Dear Ingrid,

For your wide driver transistor, the relative variance of the hot-carrier shift over an ensemble is the sum of a step term and a gate-length term:

Var[X]/m² = 2h/m + exp(s²/b²) − 1.   (1)

Here X is the magnitude of the threshold-voltage shift after a fixed stress, and m = E[X] is its mean over the whole ensemble, gate-length variation included. I derive (1) twice, list what each derivation assumes, and then put numbers to a model driver.

THE MODEL

E[·] and Var[·] denote mean and variance over the ensemble. A bar, as in E[X|L], means that the quantity after it is held fixed. The premises are these.

(a) The gate length L is normally distributed with mean L₀ and standard deviation s. Each transistor has one value of L across its full width.

(b) At fixed L the mean shift is μ(L) = A exp(−L/b). The constants A > 0 and b > 0 are the same for all transistors, and so is the stress.

(c) At fixed L the number N of defects created by the stress is Poisson distributed.

(d) Each defect adds a positive step to X. The steps are independent of one another, of N and of L, and they have the probability density exp(−y/h)/h for y > 0, with the same mean h for every transistor.

From (d), E[X|L] = h E[N|L]. Premise (b) then fixes the mean number of defects as λ(L) = μ(L)/h. A shorter gate therefore gives more defects, while the step distribution stays the same. I write μ₀ = A exp(−L₀/b) for the mean shift at the mean gate length.

FIRST DERIVATION: SPLITTING THE VARIANCE

The tool is the law of total variance. For X with a finite second moment and any second random quantity Y,

Var[X] = E[Var[X|Y]] + Var[E[X|Y]].   (2)

I use it twice, first for the number of defects and then for the gate length.

Step 1: L and N fixed. The exponential density has mean h and second moment

∫₀^∞ y² exp(−y/h)/h dy = 2h²,

so one step has variance 2h² − h² = h². For N independent steps the means add and the variances add:

E[X|N,L] = N h,   Var[X|N,L] = N h².

Step 2: L fixed, N random. A Poisson number has variance equal to its mean λ. Applying (2) at fixed L with Y = N gives

Var[X|L] = E[N h²|L] + Var[N h|L] = λh² + λh² = 2λh².

The first λh² comes from the random step sizes and the second from the random number of steps. With λ = μ(L)/h,

Var[X|L] = 2h μ(L).   (3)

Step 3: L random. Applying (2) with Y = L, and using E[μ(L)] = m, gives

Var[X] = 2h m + Var[μ(L)].   (4)

Step 4: the moments of μ(L). Write L = L₀ + sZ, where Z is normal with mean 0 and variance 1, and set κ = s/b. Then μ(L) = μ₀ exp(−κZ). For q = 1 or 2 we need

E[exp(−qκZ)] = ∫ exp(−qκz − z²/2) dz / √(2π),

with z running from −∞ to ∞. Completing the square in the exponent gives

−qκz − z²/2 = −(z + qκ)²/2 + q²κ²/2.

The shifted Gaussian integrates to √(2π), which leaves

E[exp(−qκZ)] = exp(q²κ²/2).   (5)

Setting q = 1 and then q = 2,

m = μ₀ exp(κ²/2),   (6)
E[μ(L)²] = μ₀² exp(2κ²) = m² exp(κ²).

The second equality in the last line uses μ₀² = m² exp(−κ²), which is (6) squared and rearranged. Hence

Var[μ(L)] = m² [exp(κ²) − 1].

Step 5: assembly. Insert this in (4), divide by m² and restore κ² = s²/b². The result is (1).

SECOND DERIVATION: TWO GROWTH EQUATIONS

This route uses neither the law of total variance nor a Gaussian integral, and it does not start from the Poisson distribution. It follows the raw moments of the shift while the stress builds up, and then follows the ensemble averages while the gate-length distribution is widened from zero.

Part 1: growth with stress. Hold L fixed. Let u be the expected number of defects created so far divided by the expected number at readout, so that u runs from 0 in the fresh transistor to 1 at readout. This clock absorbs any smooth time course of the defect creation, including one that differs between gate lengths.

During a small advance du, one new defect appears with probability (μ/h) du, whatever has happened before. The probability of two or more vanishes faster than du. A defect, once created, keeps its step. These are the premises of a Poisson process, so N at u = 1 is Poisson with mean μ/h, in agreement with (c).

Let X(u) be the shift at stage u. If a step y arrives, X rises by y and X² rises by 2Xy + y². The new step is independent of the shift already present, and its first two moments are h and 2h². Averaging the rises and multiplying by the arrival rate gives

d E[X(u)|L]/du = (μ/h) h = μ,
d E[X(u)²|L]/du = (μ/h) {2h E[X(u)|L] + 2h²}.

Both moments start from zero. The first equation gives E[X(u)|L] = μu. Substituted in the second, this gives

d E[X(u)²|L]/du = 2μ²u + 2hμ.

Integration from u = 0 to u = 1 yields the second moment at readout:

E[X²|L] = μ(L)² + 2h μ(L).   (7)

Part 2: growth with gate-length variance. Let the variance of L be v, to be raised from 0 to s² at fixed mean L₀. The normal density is

p(L,v) = exp(−(L − L₀)²/(2v)) / √(2πv).

Its derivatives are

∂p/∂v = p [(L − L₀)²/(2v²) − 1/(2v)],
∂²p/∂L² = p [(L − L₀)²/v² − 1/v].

The first is half the second, so p obeys a diffusion equation in which v plays the part of time:

∂p/∂v = ½ ∂²p/∂L².   (8)

Define the average G_q(v) = ∫ exp(−qL/b) p(L,v) dL over all L. Differentiate with respect to v, insert (8), and integrate by parts twice. The boundary terms vanish because the Gaussian falls faster than exp(−qL/b) can grow. Both derivatives now act on the exponential and produce the factor q²/b²:

dG_q/dv = (q²/(2b²)) G_q.

As v → 0 the density contracts onto L₀, so G_q(0) = exp(−qL₀/b). The solution at v = s² is

G_q(s²) = exp(−qL₀/b + q²s²/(2b²)).   (9)

Part 3: assembly. Averaging (7) over L gives

E[X²] = A² G₂(s²) + 2h m,   with m = A G₁(s²).

By (9), the L₀ terms cancel in the ratio

G₂(s²)/G₁(s²)² = exp(2s²/b² − s²/b²) = exp(s²/b²).

Therefore A² G₂(s²) = m² exp(s²/b²), and

E[X²] = m² exp(s²/b²) + 2h m.

Subtracting m² gives the variance, and dividing by m² gives (1) again.

WHAT EACH ROUTE ASSUMES

Both routes rest on (a), (b) and (d): a normal L, an exponential dependence of the mean shift on L, and independent steps whose mean does not depend on L. They differ in what they require of the defects.

The first route looks at the transistor at readout and makes no statement about the order or timing of defect creation. From the count it takes one property, that variance equals mean at fixed L. From the steps it takes their mean and variance. You can see what a change in these would do. If the count has variance Fλ, and the steps have variance c²h², Step 2 becomes

Var[X|L] = c²h²λ + Fh²λ = (c² + F) h μ(L),

and the step term in (1) becomes (c² + F)h/m. The factor 2 is thus the sum of c² = 1 for exponential steps and F = 1 for a Poisson count.

The second route assumes a history. The creation rate at a given stage must not depend on the shift already accumulated, defects must arrive singly, and no step may be lost before readout. In return, the Poisson count is a consequence and not a separate premise. The widening of the gate-length distribution in Part 2 is a mathematical device. It requires normal densities of every variance between 0 and s², but no physical process that produces them.

If the mean step depends on gate length, as h(L), premise (d) fails. With steps still exponential at each L and a Poisson count of mean μ(L)/h(L), the first term of (4) becomes 2E[h(L)μ(L)]. The gate-length term keeps its form, because it depends on μ(L) alone.

Both routes also let the normal distribution and the exponential law run on to L ≤ 0, where there is no transistor. The completed square with q = 2 shows how much this contributes. Weighted by μ(L)², the gate lengths are normal with the same s and with mean L₀ − 2s²/b. The share of E[μ(L)²] that comes from L ≤ 0 is therefore

½ erfc[(L₀ − 2s²/b)/(s√2)].   (10)

THE WIDE DRIVER IN NUMBERS

Take a model driver with these assumed parameters: mean gate length L₀ = 30 nm, standard deviation s = 1.5 nm, decay length b = 10 nm, mean shift at the mean gate length μ₀ = 40 mV, and mean step h = 0.05 mV. The results below belong to this model.

Equation (6) gives the ensemble mean m = 40.45 mV, which corresponds to a mean number of defects m/h = 809. The two terms of (1) are

step term 2h/m = 0.00247,
gate-length term exp(s²/b²) − 1 = 0.0228.

The step term is less than one fifth of the gate-length term. The relative standard deviation of the shift is 15.9 %, against 15.1 % from gate length alone. The share (10) from L ≤ 0 is 1.1 × 10⁻⁸⁶.

To see what the width W does, add a scaling premise: at given L the mean number of defects is proportional to W, and the mean step is proportional to 1/W. Then μ(L) and m do not change with W, the step term grows as 1/W, and the gate-length term stays fixed. For the driver and two narrower versions of it:

Width W: step term 0.00247, gate-length term 0.0228, relative standard deviation 15.9 %.
Width W/4: step term 0.00989, gate-length term 0.0228, relative standard deviation 18.1 %.
Width W/16: step term 0.0396, gate-length term 0.0228, relative standard deviation 25.0 %.

The two terms are equal when the mean step reaches m[exp(s²/b²) − 1]/2 = 0.460 mV, that is, at a width of 0.109 W. Making the driver wider than W lowers the step term further, but under these premises the relative variance cannot fall below exp(s²/b²) − 1. To lower that floor you must reduce s/b.

The scaling of the step term with width, at a fixed gate-length term, is plotted here for s = 1.5 nm, b = 10 nm, μ₀ = 40 mV and a mean step of 0.05 mV at width W. The two terms of (1) cross at 0.109 W. To the left of the crossing their sum follows the falling step term, and to the right it levels off at the gate-length floor.

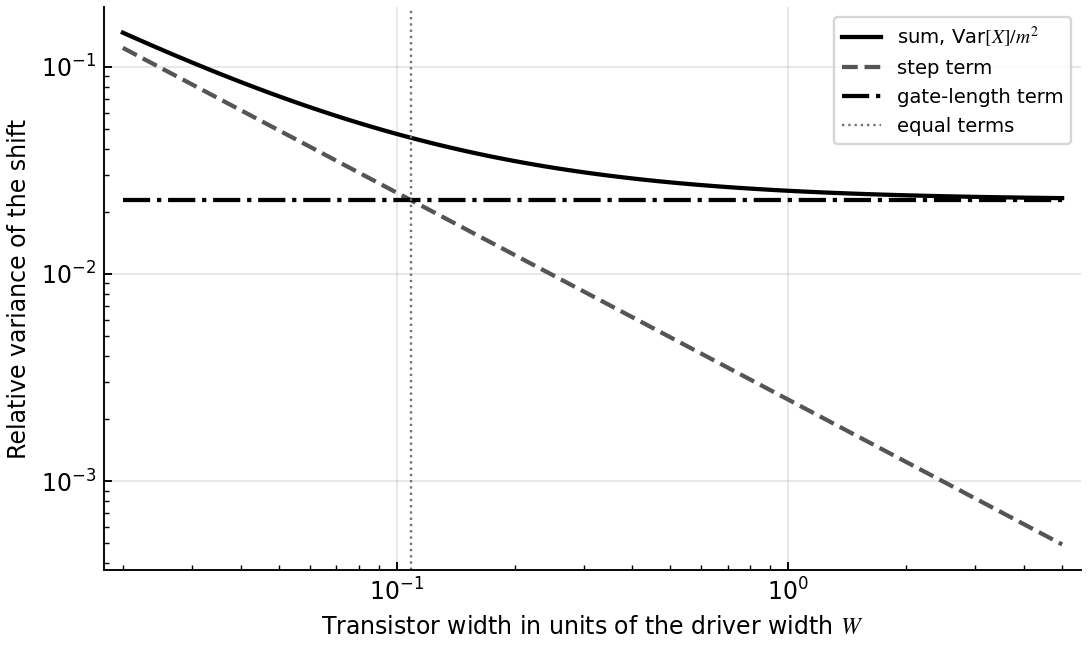

SEPARATING THE TWO TERMS WITH TWINS

You can measure the two terms separately with pairs of equal transistors that share the same L within each pair. Let their shifts be X₁ and X₂, and let their defects be independent once L is fixed. Then

E[X₁X₂] = E[E[X₁|L] E[X₂|L]] = E[μ(L)²] = m² exp(s²/b²).

Subtracting m² gives the covariance over the ensemble of pairs:

Cov[X₁,X₂] = m² [exp(s²/b²) − 1].   (11)

This is the gate-length part of the variance. The difference within a pair carries the rest. Since X₁ and X₂ have the same second moment,

½ E[(X₁ − X₂)²] = E[X₁²] − E[X₁X₂] = 2h m.   (12)

From (12) you obtain h = E[(X₁ − X₂)²]/(4m). From (11), with s known from gate-length metrology, you obtain

b = s / √(ln(1 + Cov[X₁,X₂]/m²)).

For the model driver, the root-mean-square difference within a pair is √(4hm) = 2.84 mV, and the square root of the covariance is 6.10 mV.

With best wishes,
Tomas